Self-assembled contact holes: from two depths to a bound on depth spread

An organic underlayer is etched through a block-copolymer mask. These data are made for the exercise and rounded: in holes of diameter D = 20 ± 0.5 nm, the depth is z₁ = 50 nm after t₁ = 30 s and z₂ = 153 nm after t₂ = 120 s, each depth ± 1 nm. The ± values are independent standard uncertainties; the times are taken as exact.

Find the initial rate R₀ and the bottom reaction probability S. Then find the relative depth spread at t₂ for a relative diameter spread s_D = 5 % (standard deviation) about D.

1. Build the rate law

Premises: each hole is a vertical cylinder of constant diameter under a mask of zero thickness. Neutrals collide with the walls alone, which scatter them diffusely without reaction. The etch rate is proportional to the neutral flux Γ at the bottom. R₀ and S are constant and equal in all holes. The transmission probability is modelled as K = 1/(1 + 3z/4D), with the long-tube Knudsen limit 4D/3z.

Predict: where does a neutral go if it fails to react at the bottom?

It escapes with probability K or returns with probability 1 − K. For flux Γ₀ at the mouth,

Γ = KΓ₀ + (1 − K)(1 − S)Γ
dz/dt = R₀Γ/Γ₀ = R₀/(1 + bz/D), b = 3S/4.

2. Invert the data

Predict: what does integration from z = 0 give?

z + qz² = R₀t, q = b/(2D) = 3S/(8D).

The two readings give two linear equations for q and R₀. With N = t₂z₁ − t₁z₂ and M = t₁z₂² − t₂z₁²,

q = N/M, S = 8Dq/3, R₀ = z₁z₂(z₂ − z₁)/M.

3. Carry the errors

Differentiate ln q with respect to z₁ and z₂:

A₁ = t₂/N + 2t₂z₁/M
A₂ = −t₁/N − 2t₁z₂/M.

Likewise for ln R₀:

B₁ = 1/z₁ − 1/(z₂ − z₁) + 2t₂z₁/M
B₂ = 1/z₂ + 1/(z₂ − z₁) − 2t₁z₂/M.

To first order, with u denoting standard uncertainty and u_z that of each depth,

u(S)/S = √[(A₁² + A₂²)u_z² + (u(D)/D)²]
u(R₀)/R₀ = u_z√(B₁² + B₂²).

Thus S = 0.187 ± 0.023 and R₀ = 1.96 ± 0.08 nm/s.

4. Bound the depth spread

Predict: if D doubles its small fractional error, can the depth error match it?

At fixed time, (1 + bz/D)dz = (bz²/2D²)dD. With w = bz/(2D) = qz,

E = d ln z/d ln D = w/(1 + 2w)
1/2 − E = 1/[2(1 + 2w)] > 0.

So E < 1/2: to first order, the fractional depth error is below half the fractional diameter error. For a finite change from D_a to a larger D_b, integration gives z_b/z_a < √(D_b/D_a).

Predict: does u(D) enter E at t₂?

No: w₂ = qz₂ follows from depths and times alone. Hence

u(E) = E u_z√[A₁² + (A₂ + 1/z₂)²]/(1 + 2w₂).

This gives E = 0.259 ± 0.015. Taking s_D as exact, the relative depth spread is E s_D = 1.29 ± 0.08 %, below the bound s_D/2 = 2.50 %.

Since dE/dw = 1/(1 + 2w)² > 0, reducing S at the same z and D reduces E.

Step 4, bound the depth spread: E is plotted against w = qz, the only quantity on which it depends. The curve rises with w and levels off below the bound 1/2. At t₂, where w₂ = 0.54, E is 0.259, about half the bound.

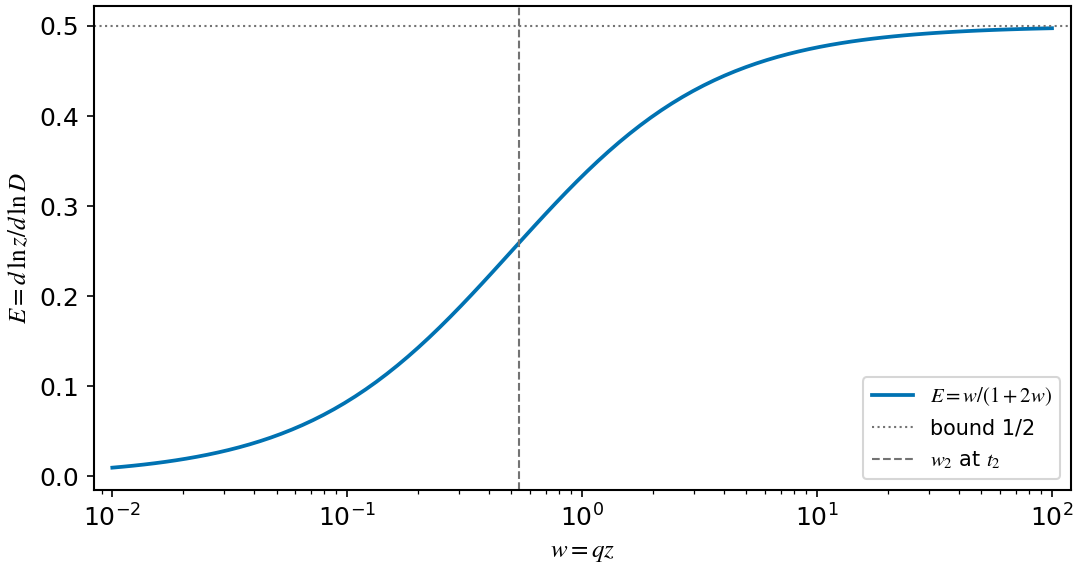

